Anyone who runs charged defects in periodic supercells sooner or later plots the charge the host has rearranged, either to judge how localised the defect is or to see how well the host screens it. Summed over the whole cell, that induced charge is always zero, because polarisation flux that leaves through one face re-enters through the opposite one. The screening charge can still be recovered from such a plot, and with it the dielectric constant $\varepsilon$. The case below is a model: a uniform, isotropic, linear medium whose screening builds up over a short distance, around a defect of charge $q=+1\,e$ in a cubic cell of edge 10 Å.

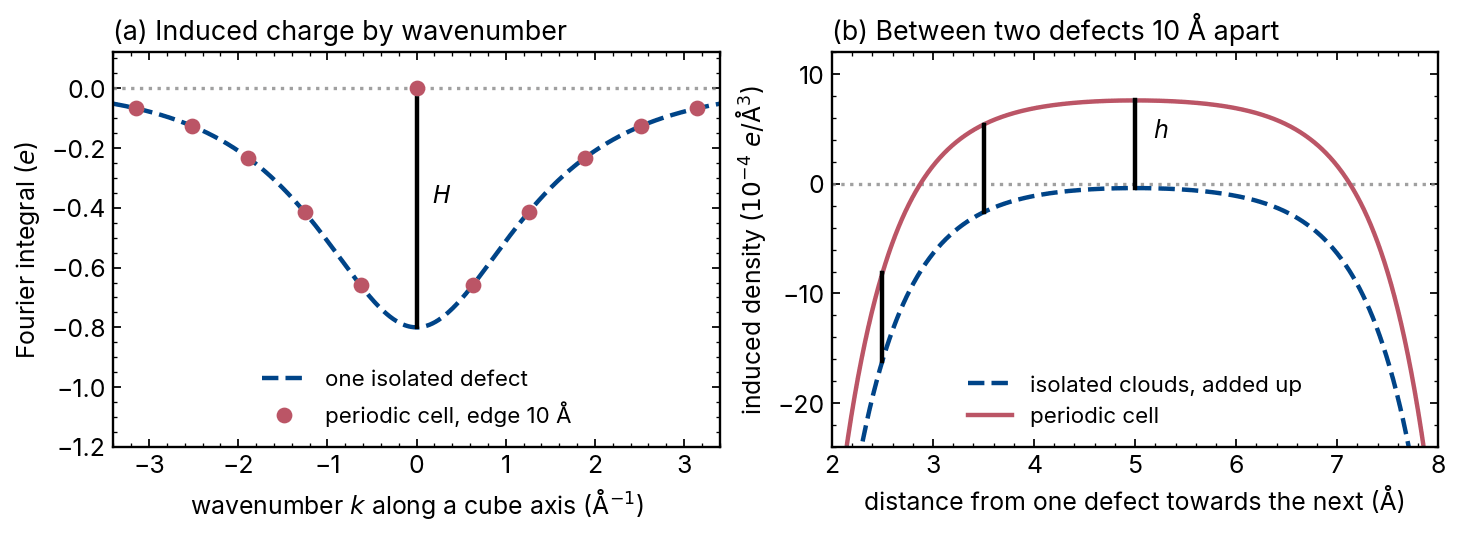

In panel (a), follow the salmon dots from either side towards the centre. Each one lies on the dashed curve of the isolated defect until the last step, where the dot at $k=0$ sits on the dotted line instead. The bar $H$ measures that one disagreement. Its length is the charge that the medium gathers around an isolated defect, $q(1-1/\varepsilon)$, and it is the one value on the curve that the periodic calculation replaces by zero.

A wave with $k=0$ is a constant, so a disagreement there alone must appear in real space as a rigid vertical shift. Panel (b) lets you test this. Mark the length of the bar $h$ on a strip of paper and carry it to the other two bars. It fits both, even on the steep flank at 2.5 Å, where the curves seem to draw together because the eye judges the gap at right angles to them. To get from one panel to the other, multiply $h$ by the cell volume, 1000 Å$^3$: the result is $H$.

This is what makes the lost value recoverable. Far from every defect the isolated clouds die out, so whatever induced density remains there is the shift itself. In practice one therefore samples the density at a remote point, multiplies by the cell volume to get a charge $Q$, and solves for the dielectric constant:

$$\varepsilon=\frac{q}{q-Q}.$$

How remote the point must be is a stricter question than the plot suggests. The top of the salmon curve, midway between two defects, looks like a well-developed plateau. Its height is about $7.6\times10^{-4}\,e/$Å$^3$, which gives $Q=0.76\,e$ and $\varepsilon\approx4.2$. The model was built with $\varepsilon=5$. The culprit is the small distance by which the dashed curve still misses zero at 5 Å. It lowers the density by only about 5%, but $\varepsilon$ is the reciprocal of the small remainder $q-Q$, and there the same error weighs several times more. The stronger the screening, the worse this gets.

The remedy costs nothing. The corner of the cube is 8.7 Å from the nearest defects, against 5 Å for the midpoint plotted here. At the corner the clouds have faded to less than a thousandth of the shift, and the same recipe returns 4.99. A flat maximum is no proof of convergence: symmetry makes the slope vanish midway between two equal defects, whether or not their clouds have died out.

A larger cell helps in a different way. Doubling the edge halves the spacing of the dots in panel (a) and leaves $H$ as it is, while $h$ shrinks eightfold. The faint uniform density in a big supercell thus stands for the same displaced charge, spread more thinly. In this model the clouds at the midpoint fade much faster than $h$ does, so even the midpoint becomes a safe place to read.

Two conditions carry over to real materials. The density of a crystal must first be averaged over its unit-cell structure, or the ripple within each cell will swamp the shift. And the host must screen equally in all directions, as a cubic crystal does at long wavelengths. Otherwise the curve in panel (a) would reach a different depth at $k\to0$ for each direction of approach, and there would be no single $H$ to recover.